## Two ionizations in a dielectric sphere: maleic and fumaric acid

### Problem

Maleic and fumaric acid are the *cis* and *trans* isomers of HOOC–CH=CH–COOH. Model each as a rigid sphere of radius $b$ and relative permittivity $D_i$, at infinite dilution in a salt-free solvent of relative permittivity $D$. Both media are linear and uniform. Two equivalent acidic sites lie at a distance $r<b$ from the centre and subtend an angle $\theta$, so that their separation is $R=2r\sin(\theta/2)$. Removing a proton adds a point charge $-e$ at its site and leaves the sphere unchanged. The coupling between the sites is taken to be purely electrostatic.

The temperature is 298 K. The assumed model parameters are $b$ = 0.3 nm, $r$ = 0.24 nm, $D_i$ = 2 and $D$ = 80, with an assumed angle of 80° for the *cis* model and $\theta=\pi$ for the *trans* model. All numerical results belong to these models.

(a) Derive $\Delta\mathrm pK=\mathrm pK_2-\mathrm pK_1$ in terms of an effective dielectric constant $D_E$, and find $D_E$.

(b) Evaluate both quantities for each model. Compare with two charges at the same separation in uniform solvent.

(c) For opposite sites, find the limit of $D_E$ as $D\to\infty$ and the condition for using it.

### Solution

**(a) Free energies.** We use SI units and $\mathrm pK=-\log_{10}K$. Let $n_j=1$ if site $j$ is ionized and $n_j=0$ otherwise. In linear media the electrostatic free energy is quadratic in the charges, so the standard free energy of a microstate, including its released protons, is

$$G=G_0+g(n_1+n_2)+Wn_1n_2 .$$

Here $g$ contains the intrinsic ionization free energy, the solvation of a single charge and its interaction with the fixed charges of the neutral acid. The cross term $W$ defines the Kirkwood–Westheimer constant $D_E$:

$$W=\frac{e^2}{4\pi\varepsilon_0D_ER}.$$

The monoanion has two microstates, while the acid and the dianion have one each. Hence $K_1=2\exp(-g/k_BT)$ and $K_2=\tfrac12\exp[-(g+W)/k_BT]$. In their ratio $g$ cancels, leaving a statistical factor of 4:

$$\Delta\mathrm pK=\log_{10}4+\frac{\lambda}{D_ER\ln10},\qquad \lambda=\frac{e^2}{4\pi\varepsilon_0k_BT}.\tag{1}$$

**The potential.** Place a charge $q$ at site 1, and let $s$ be the distance of a field point from the centre and $\gamma$ its angle from that site. Inside the sphere the potential is the Coulomb term plus a solution of Laplace's equation regular at the centre. For $r<s<b$,

$$\phi_{\rm in}=\frac{q}{4\pi\varepsilon_0D_i}\sum_{l=0}^\infty\left(\frac{r^l}{s^{l+1}}+c_l\frac{r^ls^l}{b^{2l+1}}\right)P_l(\cos\gamma),$$

where the $P_l$ are Legendre polynomials. Outside, the potential vanishes at infinity:

$$\phi_{\rm out}=\frac{q}{4\pi\varepsilon_0D_i}\sum_{l=0}^\infty a_l\frac{r^l}{s^{l+1}}P_l(\cos\gamma).$$

Continuity of the potential and of the normal displacement at $s=b$ requires

$$1+c_l=a_l,\qquad D_i\,[\,lc_l-(l+1)\,]=-D(l+1)a_l ,$$

so that

$$c_l=\frac{(l+1)(D_i-D)}{(l+1)D+lD_i}=-1+\frac{(2l+1)D_i}{(l+1)D+lD_i}.\tag{2}$$

The $c_l$ series holds throughout the sphere. At site 2 we have $s=r$ and $\gamma=\theta$, and the Coulomb term is $q/(4\pi\varepsilon_0D_iR)$. Setting $q=-e$ and multiplying the potential by $-e$ gives $W$. With $x=(r/b)^2$ and $\rho=R/b$,

$$\frac1{D_E}=\frac1{D_i}+\frac{\rho}{D_i}\sum_{l=0}^\infty\frac{(l+1)(D_i-D)}{(l+1)D+lD_i}\,x^lP_l(\cos\theta).\tag{3}$$

Now insert the second form of (2). Its term $-1$ is summed by the generating function $\sum_lx^lP_l(\cos\theta)=(1-2x\cos\theta+x^2)^{-1/2}$. Since $\rho^2=2x(1-\cos\theta)$, the result is $1/D_E=A+B$, with

$$A=\frac1{D_i}\left[1-\frac{\rho}{\sqrt{\rho^2+(1-x)^2}}\right],\qquad B=\rho\sum_{l=0}^\infty\frac{(2l+1)\,x^lP_l(\cos\theta)}{(l+1)D+lD_i}.\tag{4}$$

Because $|P_l|\le1$, the terms of $B$ from $l=m$ onward sum to less than $2\rho x^m/[D(1-x)]$ in magnitude.

**(b) Numbers.** The data give $x$ = 0.640 and $\lambda$ = 56.1 nm. Summing through $l=40$ leaves an error in $B$ below 1.3 × 10⁻⁹ for either model.

| Quantity | *cis* (maleic) model | *trans* (fumaric) model |
|---|---|---|
| $R$ (nm) | 0.309 | 0.480 |
| $\rho$ | 1.03 | 1.60 |
| $A$ | 0.0281 | 0.0122 |
| $B$ | 0.0109 | 0.00904 |
| $D_E$ | 25.6 | 47.1 |
| $N_AW$ (kJ/mol) | 17.6 | 6.15 |
| $\Delta\mathrm pK$ | 3.68 | 1.68 |
| $\Delta\mathrm pK$ with $D_E$ replaced by $D$ | 1.59 | 1.24 |

For the *cis* model, for example, (1) reads

$\Delta\mathrm pK$ = 0.602 + (56.1 nm)/(25.6 × 0.309 nm × 2.303) = 3.68.

The *cis* splitting exceeds the *trans* splitting by 2.00 units, against 0.35 in uniform solvent. The interaction energies differ by a factor of 2.86, of which 1.56 comes from the shorter distance and 1.84 from the smaller $D_E$. Most of the change in $1/D_E$ lies in $A$, which by (4) grows as the sites approach each other at fixed $x$.

**(c) Opposite sites.** For $\theta=\pi$ we have $\rho=2\sqrt x$ and $\rho^2+(1-x)^2=(1+x)^2$. The bound above with $m=0$ shows that $B\to0$ as $D\to\infty$ at fixed $x<1$. Therefore

$$\frac1{D_E}\to A=\frac{(1-\sqrt x)^2}{D_i(1+x)}.\tag{5}$$

To find when $B$ may be dropped, use $P_l(-1)=(-1)^l$ and $(2l+1)/(l+1)=2-1/(l+1)$. To leading order in $D_i/D$,

$$B\simeq\frac{2\sqrt x}{D}\left[\frac2{1+x}-\frac{\ln(1+x)}x\right],$$

and so

$$\frac BA\simeq\Lambda\frac{D_i}{D},\qquad\Lambda=\frac{2\sqrt x}{(1-\sqrt x)^2}\left[2-\frac{(1+x)\ln(1+x)}x\right].$$

For $D\gg D_i$, equation (5) thus requires $D/D_i\gg\Lambda$, and $\Lambda$ diverges as the sites approach the surface. In the *trans* model $\Lambda$ = 29.3 is comparable to $D/D_i$ = 40. The limit would give $D_E$ = 82 and $\Delta\mathrm pK$ = 1.22, whereas keeping both terms of (4) gives $D_E$ = 47.1 and $\Delta\mathrm pK$ = 1.68.

How large must $D$ be before the limit can be trusted? The plot shows $D_E$ from (4) against $D$ for both models, with $D_i$ = 2 and $x$ = 0.640 held fixed: each curve starts from $D_E=D_i$ at $D=D_i$ and levels off at its own $1/A$. The *trans* curve is at about half its limit (5) at $D=\Lambda D_i$ = 59 and reaches nine tenths of it only near $D$ = 530, far above the assumed $D$ = 80.

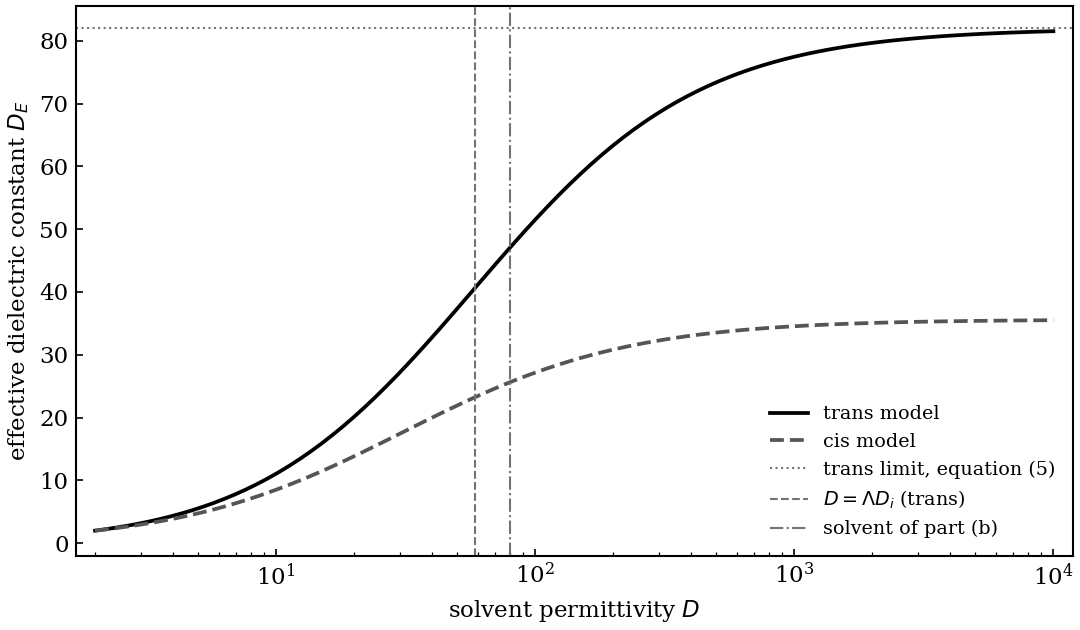

